Appendix: Contact selectivity and the efficiency it permits

A contact to a solar cell carries the wanted current through a resistance and loses carriers by recombination. Covering less area with it lowers the recombination and raises the resistance. This appendix derives the best contacted area, the maximum power that goes with it, and the one figure of merit on which that power depends.

1. Premises and conventions

All current densities J are referred to the whole cell area, and J is positive when the cell delivers power. The elementary charge is q, the temperature is T, and V_T = kT/q is the thermal voltage. The contact under study covers the area fraction f, with 0 < f ≤ 1. The following premises are used.

(a) The photogenerated current density J_L depends neither on f nor on the voltage.

(b) The separation of the quasi-Fermi levels in the absorber is uniform and equals qV_i, where V_i is the internal voltage. Lateral transport towards the contacted areas costs no voltage.

(c) Per unit of contacted area the contact recombines the current density J_0c exp(V_i/V_T). The constant equilibrium term −J_0c is left out.

(d) The contact is ohmic, with contact resistivity ρ_c. Both J_0c and ρ_c are independent of f.

(e) The opposite contact adds neither recombination nor resistance. In Sections 2 to 5 the rest of the cell does not recombine either; Section 6 lifts this last restriction.

Averaged over the cell, the contact recombines f J_0c exp(V_i/V_T). The current that is left is

J = J_L − f J_0c exp(V_i/V_T).   (1)

The density inside the contacted area is J/f, so the ohmic drop is Jρ_c/f and the terminal voltage is V = V_i − Jρ_c/f. Solving (1) for V_i gives

V = V_T ln[(J_L − J)/(f J_0c)] − Jρ_c/f.   (2)

2. The selectivity

The contact enters (2) through the effective recombination parameter f J_0c and the effective resistance ρ_c/f. Their product is J_0c ρ_c, whatever the value of f. It has the unit of a voltage, and dividing V_T by it gives a pure number, the selectivity

S = V_T/(J_0c ρ_c) = (kT/q)/(J_0c ρ_c).   (3)

S is also a ratio of two resistances. The derivative of J_0c exp(V_i/V_T) with respect to V_i, taken at V_i = 0, is J_0c/V_T. Its inverse V_T/J_0c is the resistance that the contact offers to recombination near equilibrium, and S is this resistance divided by ρ_c.

3. The best area fraction at a given current

Let u = Jρ_c/(f V_T) be the ohmic drop in units of V_T. Then f = Jρ_c/(u V_T), and with (3)

f J_0c = J ρ_c J_0c/(u V_T) = J/(uS).

Inserting this in (2) separates the area from everything else:

V = V_T { ln S + ln[(J_L − J)/J] + ln u − u }.   (4)

At fixed J the area acts through ln u − u alone. The first derivative of this function is 1/u − 1 and the second is −1/u², which is negative. The function therefore has a single maximum, at u = 1, with the value −1. Hence

f_opt = Jρ_c/V_T = Jρ_c q/(kT),   (5)

V_opt(J) = V_T { ln S − 1 + ln[(J_L − J)/J] }.   (6)

At the best area the ohmic drop is one thermal voltage. Any other area at the same current lowers the voltage by

ΔV = V_T (u − 1 − ln u), with u = f_opt/f.   (7)

At a fixed ratio J/J_L, equation (6) rises by V_T ln 10 for each decade of S.

A simple voltage score follows from the same algebra. Take the open-circuit voltage V_T ln[J_L/(f J_0c)] and subtract the ohmic drop J_Lρ_c/f that the full photocurrent would cause. With u_L = J_Lρ_c/(f V_T) the score is V_T (ln S + ln u_L − u_L). Its maximum is

V_score = V_T (ln S − 1), at f = J_Lρ_c/V_T.   (8)

The score combines a voltage at zero current with a drop at full current. By (6) it equals the terminal voltage at J = J_L/2, where the last logarithm vanishes. The voltage at maximum power has to be found separately.

4. Maximum power

Let x = J/J_L, with 0 < x < 1. With the area chosen by (5) at each current, the power density is J_L V_T p(x), where

p(x) = x { ln S − 1 + ln[(1 − x)/x] }.

The derivative of ln[(1 − x)/x] is −1/(1 − x) − 1/x, and multiplied by x it becomes −1/(1 − x). Therefore

p′(x) = ln S − 1 + ln[(1 − x)/x] − 1/(1 − x),

p″(x) = −1/[x(1 − x)] − 1/(1 − x)².

The second derivative is negative throughout. The first derivative tends to +∞ for x → 0 and to −∞ for x → 1. So p has one stationary point, and it is the maximum. Since the best f was taken at each current, this is the maximum over both f and J.

The condition p′ = 0 says that the voltage in units of V_T is 1/(1 − x). Define w = x/(1 − x). Then 1/(1 − x) = 1 + w and (1 − x)/x = 1/w, and the condition reads

ln S − 1 − ln w = 1 + w, or w + ln w = ln S − 2.

Exponentiation gives w exp(w) = S/e². The positive solution is the principal branch W of the Lambert function,

w = W(S/e²).   (9)

The operating point follows from the definitions of x and w and from (5):

V_m = V_T (1 + w),   J_m = J_L w/(1 + w),   f_m = (J_Lρ_c/V_T) w/(1 + w).   (10)

In the product J_m V_m the factor 1 + w cancels. For an incident power density P_in the efficiency is

η = J_L V_T W(S/e²)/P_in.   (11)

For given J_L, T and P_in, the contact thus enters the efficiency through S alone, as long as f_m does not exceed 1.

Equation (11) also yields the gain from a better contact. Differentiating w + ln w = ln S − 2 gives dw/d(ln S) = w/(1 + w) = J_m/J_L. One decade of S therefore has the local slopes

dV_m/d(log₁₀ S) = V_T ln 10 · J_m/J_L,   dη/d(log₁₀ S) = ln 10 · J_m V_T/P_in.   (12)

The voltage at maximum power rises by slightly less than V_T ln 10 per decade when J_m is close to J_L. Its distance from the score (8) follows from 1 + w = ln S − 1 − ln w:

V_m = V_score − V_T ln w.   (13)

It lies below the score when w > 1, which means S > e³.

Premise (c) can now be checked. At the optimum V_i = V_m + V_T = V_T (2 + w), so the equilibrium term left out is the fraction exp(−2 − w) of the recombination current kept.

5. When the contact would need more than the whole area

If f_m from (10) exceeds 1, the optimum cannot be built. For currents J ≤ V_T/ρ_c the best fraction (5) is still available, and the power is J_L V_T p(x). These currents lie below J_m, where p rises with x, so the constrained maximum lies at J ≥ V_T/ρ_c. There u ≥ 1 for every permitted f, and ln u − u falls as u grows. The smallest u, and thus f = 1, is best.

The voltage at such a current is then lower than (6) by the amount (7) with u = Jρ_c/V_T. This loss depends on ρ_c itself. Two contacts of equal S are no longer equivalent, and (11) remains as an upper bound.

6. Recombination in the rest of the cell

Let the rest of the cell recombine J_0b exp(V_i/V_T), with J_0b independent of f and smaller than J_L. This represents intrinsic recombination by a model with the same exponential law as the contact. In (2) the parameter f J_0c is replaced by J_0b + f J_0c. Define

φ = f J_0c/J_0b,   y = J/(S J_0b).

φ is the ratio of contact recombination to the remaining recombination. From f = φJ_0b/J_0c the ohmic drop in units of V_T is Jρ_cJ_0c/(φJ_0bV_T) = y/φ. Hence

V = V_T { ln[(J_L − J)/J_0b] − ln(1 + φ) − y/φ }.   (14)

The last two terms are the loss due to the contact. The derivative of ln(1 + φ) + y/φ with respect to φ is

[φ² − y(1 + φ)]/[φ²(1 + φ)].

It is negative below the positive root of the numerator and positive above it. The loss is therefore smallest at

φ = [y + √(y² + 4y)]/2.   (15)

The contact's share of all recombination is σ = φ/(1 + φ). Because φ² = y(1 + φ) at the optimum, y/φ = σ as well. The best ohmic drop is thus σV_T.

The slope with S follows directly. At fixed current S enters (14) through y, and φ is stationary, so its own change does not contribute to first order. Since dy/d(ln S) = −y,

dV/d(log₁₀ S) = V_T ln 10 · σ at fixed J.   (16)

For y → ∞ one has φ/y → 1 and σ → 1. The loss tends to ln y + 1, which turns (14) into (6). For y → 0 one has φ/√y → 1, and both the loss and σ vanish. The slope has dropped to half its full value when φ = 1, that is y = 1/2 or S = 2J/J_0b.

For maximum power let v(x) be V/V_T from (14) and (15). With φ stationary and y proportional to x, dv/dx = −1/(1 − x) − σ/x. Setting the derivative of x v(x) to zero gives

v = x/(1 − x) + σ.   (17)

This derivative is v − x/(1 − x) − σ. As x grows, v falls while x/(1 − x) and σ rise, so the derivative decreases steadily. It starts from ln(J_L/J_0b) > 0 and tends to −∞, so (17) has one solution, and that is the maximum. The area fraction f = φJ_0b/J_0c found there must again not exceed 1.

The ceiling for S → ∞ follows by setting the contact loss and σ to zero. Then ln[(1 − x)J_L/J_0b] = x/(1 − x). With z = 1/(1 − x) this becomes z + ln z = 1 + ln(J_L/J_0b), so

z = W(e J_L/J_0b),   η_max = J_L V_T (z − 1)²/(z P_in).   (18)

The ceiling is approached when ρ_c is lowered at fixed J_0c, since f then tends to zero and the limit f = 1 is not met. At finite S the efficiency lies below both (11) and (18), because J_0b + f J_0c exceeds each of its two terms.

7. Numerical illustration: a dopant-free TiO₂ contact on Si

Consider a model cell of silicon whose selective contact is a patterned TiO₂ film. The temperature is 300 K and the incident power density is 0.1 W/cm². The assumed parameters are J_L = 0.042 A/cm², J_0c = 2 × 10⁻¹³ A/cm², ρ_c = 0.05 Ω cm² and, for the rest of the cell, J_0b = 3 × 10⁻¹⁵ A/cm². The results belong to this model and are not measured properties of TiO₂ on Si.

The thermal voltage is V_T = 0.0259 V. Equation (3) gives S = 2.59 × 10¹², so ln S = 28.6.

First let the contact be the sole source of recombination. Equation (9) gives w = 23.4, and (10) and (11) give

V_m = 0.631 V,
J_m = 0.0403 A/cm²,
f_m = 7.79 %,
η = 25.4 %.

The score (8) is 0.713 V, which is V_T ln w = 0.0815 V above V_m. Covering the whole area with the same contact at the same current would cost, by (7), 0.0421 V.

Now include J_0b. Solving (17) together with (15) gives

V = 0.627 V,
J = 0.0403 A/cm²,
f = 9.08 %,
η = 25.3 %.

The contact accounts for 85.8 % of the recombination. The best area is larger than before, because recombination at the contact now raises the total by a smaller proportion. By the stationarity of the optimum, the local gain in efficiency per decade of S is ln 10 · σJV_T/P_in, or 2.06 percentage points. At this current the voltage slope (16) would fall to half of V_T ln 10 at S = 2.69 × 10¹³. The ceiling (18) set by the rest of the cell is η_max = 28.2 %.

The selectivity S is varied in the plot through ρ_c, with T, P_in, J_0c, J_L = 0.042 A/cm² and J_0b = 3 × 10⁻¹⁵ A/cm² held fixed, and the efficiency at the best area and current is shown with and without recombination in the rest of the cell. At low S the two curves nearly coincide, so the contact sets the efficiency. At high S the bound (11) keeps rising past the ceiling (18), while the efficiency of the full model levels off towards it.

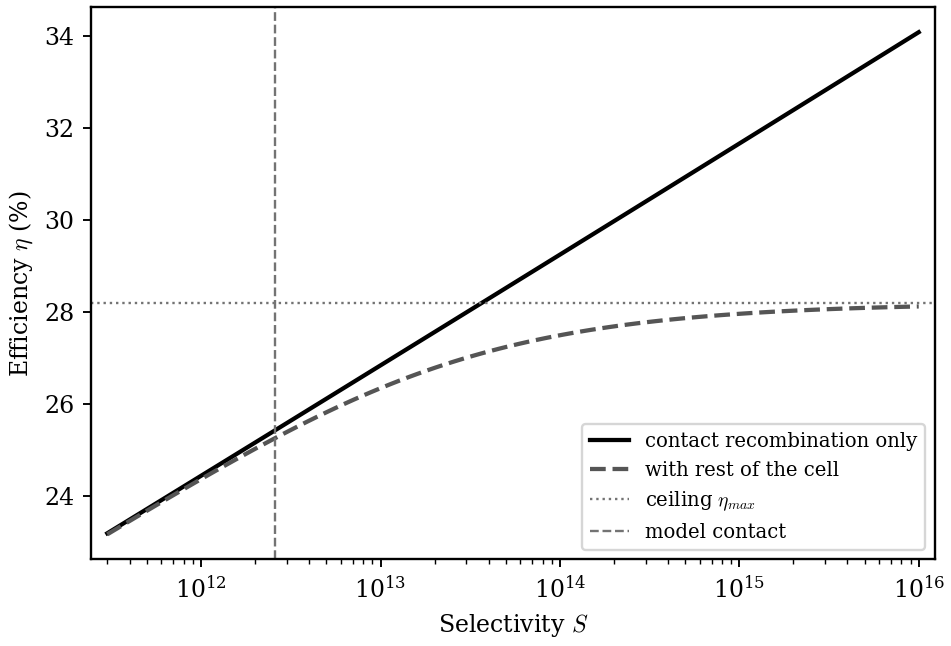

